# How thick is the wetting layer beneath large strained islands?

A film material is deposited on a substrate with a different lattice constant. Part of it forms a flat wetting layer, and the rest collects in three-dimensional islands on top. The problems below find the layer thickness at which the two are in equilibrium, and then apply it to Ge on Si(001).

## Premises and conventions

- Film and substrate are coherent: there are no dislocations. Si and Ge do not intermix.
- The thickness $h$ is the volume of film material in the wetting layer per substrate area. The total deposit per area is $H$, so the islands hold $H-h$ per area.
- The misfit $m>0$ is the magnitude of the in-plane strain that the flat coherent film has to take up.
- The surface and interface energy of the flat layer, per area, is $\gamma(h)=\gamma_\infty+A\,e^{-h/d}$. Here $\gamma_\infty$ belongs to a thick film, $A>0$ is the excess at $h=0$, and $d$ is the decay length. Strain energy is counted separately.
- Islands are sparse, so the area of the wetting layer is taken as the whole substrate area.
- Temperature enters through the mobility that lets material move between layer and islands. Entropy is left out, so equilibrium means minimum energy at fixed $H$.

## Problem 1: Strain energy of the flat film

A cubic film on a (001) surface has equal in-plane strains $\varepsilon$ with $|\varepsilon|=m$, no shear, and a free top surface. Find its elastic energy per volume, $w$.

### Solution

With out-of-plane strain $\varepsilon_z$, linear elasticity gives

$$u=\tfrac12 C_{11}\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).$$

The free surface lets $\varepsilon_z$ adjust until $\partial u/\partial\varepsilon_z=C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Hence $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Inserting this value yields

$$w=M m^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The in-plane stress is $C_{11}\varepsilon+C_{12}\varepsilon+C_{12}\varepsilon_z=M\varepsilon$, so $M$ is the biaxial modulus. The flat layer stores the energy $wh$ per area.

## Problem 2: Energy relaxed by an island

An island of fixed shape and volume $V$ sits on a deep substrate. The thin wetting layer between them is given the stiffness of the substrate. Show that the island lowers its elastic energy below $wV$ by an amount $bV$, and that $b$ is proportional to $m^2$.

### Solution

**Dependence on misfit.** Start from the state in which the island has the strain of the flat film and the substrate is unstrained. The island's inclined or vertical side faces then carry a stress proportional to $m$ that no outside force balances. The flat wetting layer adds no such force, because its stress is uniform and lies in the plane of its free surface.

Divide island and substrate into small elements and collect their displacements from the starting state in a vector $\mathbf u$. Rigid motions are excluded. In linear elasticity the energy is

$$E(\mathbf u)=wV-m\,\mathbf g^{T}\mathbf u+\tfrac12\,\mathbf u^{T}K\mathbf u,$$

where $K$ is the symmetric, positive definite stiffness matrix and $m\mathbf g$ holds the unbalanced forces. Setting the gradient to zero gives $\mathbf u=mK^{-1}\mathbf g$, and therefore

$$E_{\min}=wV-\tfrac12 m^2\,\mathbf g^{T}K^{-1}\mathbf g.$$

The relaxed energy is proportional to $m^2$.

**Dependence on size.** Enlarge all lengths by a factor $\lambda$ and replace the displacement field $\mathbf u(\mathbf r)$ by $\lambda\mathbf u(\mathbf r/\lambda)$. The strains at corresponding points stay the same, while each volume grows by $\lambda^3$. Every elastic energy, and so the relaxed energy too, grows by $\lambda^3$. It is proportional to $V$.

Both statements together give

$$b=f\,w=f M m^2 .$$

The number $f$ depends on the island shape and on the ratios of the elastic constants. It is positive because $\mathbf g\neq0$. It cannot exceed 1, because the remaining elastic energy $(1-f)wV$ cannot be negative.

## Problem 3: Balance between layer and large islands

For large islands, count the elastic energy alone; Problem 4 justifies this. Find the thickness $h$ that minimises the total energy at fixed $H$, and state when it applies.

### Solution

The energy per area is

$$\gamma_\infty+A e^{-h/d}+wh+(w-b)(H-h).$$

The strain energy $wH$ is common to all divisions of the material. Dropping it together with $\gamma_\infty$ leaves

$$F(h)=A e^{-h/d}-b(H-h),\qquad F'(h)=b-\frac{A}{d}e^{-h/d}.$$

The two terms of $F'$ have a direct meaning. Thickening the layer by $\mathrm dh$ gives up the island relaxation $b\,\mathrm dh$, and it saves $(A/d)e^{-h/d}\,\mathrm dh$ of the layer's excess energy. The two amounts are equal at

$$\boxed{h_\infty=d\,\ln\frac{A}{b\,d}}$$

The second derivative there is $F''(h_\infty)=b/d>0$. Because $F'$ rises steadily with $h$, three cases cover all deposits:

1. If $A\le bd$, then $F'\ge0$ for all $h\ge0$. The minimum is at $h=0$, and the islands stand on the bare substrate.
2. If $A>bd$ and $H\le h_\infty$, the minimum is at $h=H$. All material stays in the flat layer.
3. If $A>bd$ and $H>h_\infty$, the layer has the thickness $h_\infty$ and the islands hold $H-h_\infty$ per area.

In the third case $h_\infty$ does not depend on $H$. Further deposition feeds the islands and leaves the equilibrium layer unchanged.

## Problem 4: What "large" means

An island also changes the surface energy: it adds side faces and covers some of the layer. For a fixed shape these areas are proportional to $V^{2/3}$. Let the island energy relative to the flat coherent film be $-bV+cV^{2/3}$, with $c>0$ taken as independent of $h$ and edge energies left out. There are $n$ equal islands per area, with $n$ fixed. Find the layer thickness and its limit for large islands.

### Solution

Mass conservation gives $V=(H-h)/n$. The energy per area is now

$$F_n(h)=A e^{-h/d}+n\left(-bV+cV^{2/3}\right).$$

Since $\mathrm dV/\mathrm dh=-1/n$, and with the size $L=V^{1/3}$,

$$F_n'(h)=-\frac{A}{d}e^{-h/d}+b-\frac{2c}{3L}.$$

For $L>2c/(3b)$ the stationary thickness is

$$h_L=d\,\ln\frac{A}{d\left(b-\dfrac{2c}{3L}\right)}=h_\infty-d\,\ln\!\left(1-\frac{2c}{3bL}\right).$$

The logarithm in the last term is negative, so $h_L>h_\infty$. Finite islands bind material less strongly and leave a thicker layer. To first order in $1/L$ the extra thickness is $2cd/(3bL)$.

This stationary point is a local minimum if

$$F_n''=\frac1d\left(b-\frac{2c}{3L}\right)-\frac{2c}{9nL^4}>0 .$$

Now let $L$ grow while $nL^2$, which measures the covered fraction of the surface, stays fixed. The last term becomes $2c/(9\,nL^2\,L^2)$ and vanishes, as does $2c/(3L)$. The condition is then met, and $h_L\to h_\infty$. Islands are large in the sense of Problem 3 when $L\gg 2c/(3b)$.

## Problem 5: Halving the misfit

Keep $A$, $d$, $M$ and $f$ fixed. How does $h_\infty$ depend on the misfit, and what does halving the misfit do?

### Solution

Insert $b=fMm^2$ into the boxed result and define $m_0=\sqrt{A/(fMd)}$. Then

$$h_\infty=d\,\ln\frac{A}{fMd\,m^2}=2d\,\ln\frac{m_0}{m}\qquad(m<m_0).$$

Replacing $m$ by $m/2$ reduces $b$ to a quarter and gives

$$h_\infty(m/2)-h_\infty(m)=d\ln4=2d\ln2 .$$

The increase depends on the decay length alone. It is an added thickness, not a factor: halving the misfit once more adds the same amount again.

## Problem 6: Ge on Si(001)

Estimate the equilibrium wetting layer for Ge on Si(001). Then halve the misfit, as for Ge on a relaxed Si–Ge buffer with a suitably chosen lattice constant. Finally, check the effect of a finite island size of $L=$ 40 nm at a density of $n=$ 10⁹ cm⁻².

Use the compiled Ge elastic constants $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015). The remaining parameters are assumed:

- misfit $m=$ 0.04 and relaxed fraction $f=$ 0.5;
- excess energy $A=$ 0.5 J/m² and decay length $d=$ 0.2 nm;
- island surface coefficient $c=$ 0.5 J/m².

The thicknesses found are therefore those of the model.

### Solution

**Step 1: elastic energies.** Problem 1 gives $M=$ 141 GPa and $w=$ 2.26 × 10⁸ J/m³. With the assumed $f$, the islands relax $b=$ 1.13 × 10⁸ J/m³.

**Step 2: does a wetting layer exist?** The product $bd$ is 0.0226 J/m². This is smaller than $A$, so the layer has a finite equilibrium thickness.

**Step 3: thickness for large islands.** The boxed formula is evaluated for the full and the halved misfit, with $A$, $d$, $M$ and $f$ kept the same:

| Misfit | $b$ (J/m³) | $h_\infty$ (nm) |
|---|---|---|
| 0.04 | 1.13 × 10⁸ | 0.619 |
| 0.0200 | 2.83 × 10⁷ | 0.897 |

The difference is $2d\ln2=$ 0.277 nm. On the buffer, this much more Ge has to be deposited before large islands lower the energy.

The equilibrium thickness $h_\infty$ is plotted against the misfit on a logarithmic axis for $d=$ 0.2 nm and for half that decay length, with $A=$ 0.5 J/m², $M=$ 141 GPa and $f=$ 0.5 held fixed. Both curves are straight lines, so each halving of the misfit adds the same thickness, and the line for the longer decay length is the steeper one. The two points are the values in the table.

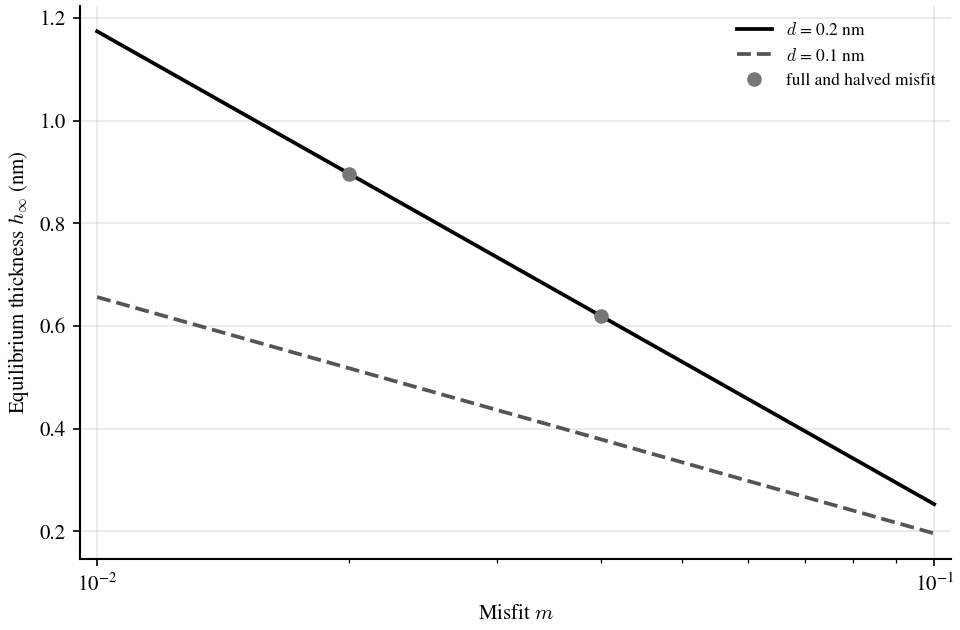

**Step 4: finite islands at full misfit.** The length $2c/(3b)$ is 2.95 nm, which is below the given $L$. The formula of Problem 4 gives $h_L=$ 0.635 nm, an increase of 0.0153 nm over $h_\infty$.

The islands hold $nL^3=$ 0.640 nm of Ge per area, so the total deposit is $H=h_L+nL^3=$ 1.27 nm. The coverage measure is $nL^2=$ 0.0160.

For these values $F_n''$ is positive, so the state is a local minimum. Its energy also lies below that of a flat film holding the same deposit: $F_n=$ −0.0434 J/m² with islands, against $Ae^{-H/d}=$ 8.53 × 10⁻⁴ J/m² without them.

**Step 5: sensitivity to the assumed parameters.** At fixed $d$, doubling $A$ or halving $f$ raises $h_\infty$ by $d\ln2=$ 0.139 nm. The decay length acts differently, since it stands both before and inside the logarithm:

$$\frac{\partial h_\infty}{\partial d}=\ln\frac{A}{bd}-1 .$$

For the full misfit this derivative is 2.10. It is positive, so a slightly longer decay length gives a thicker wetting layer.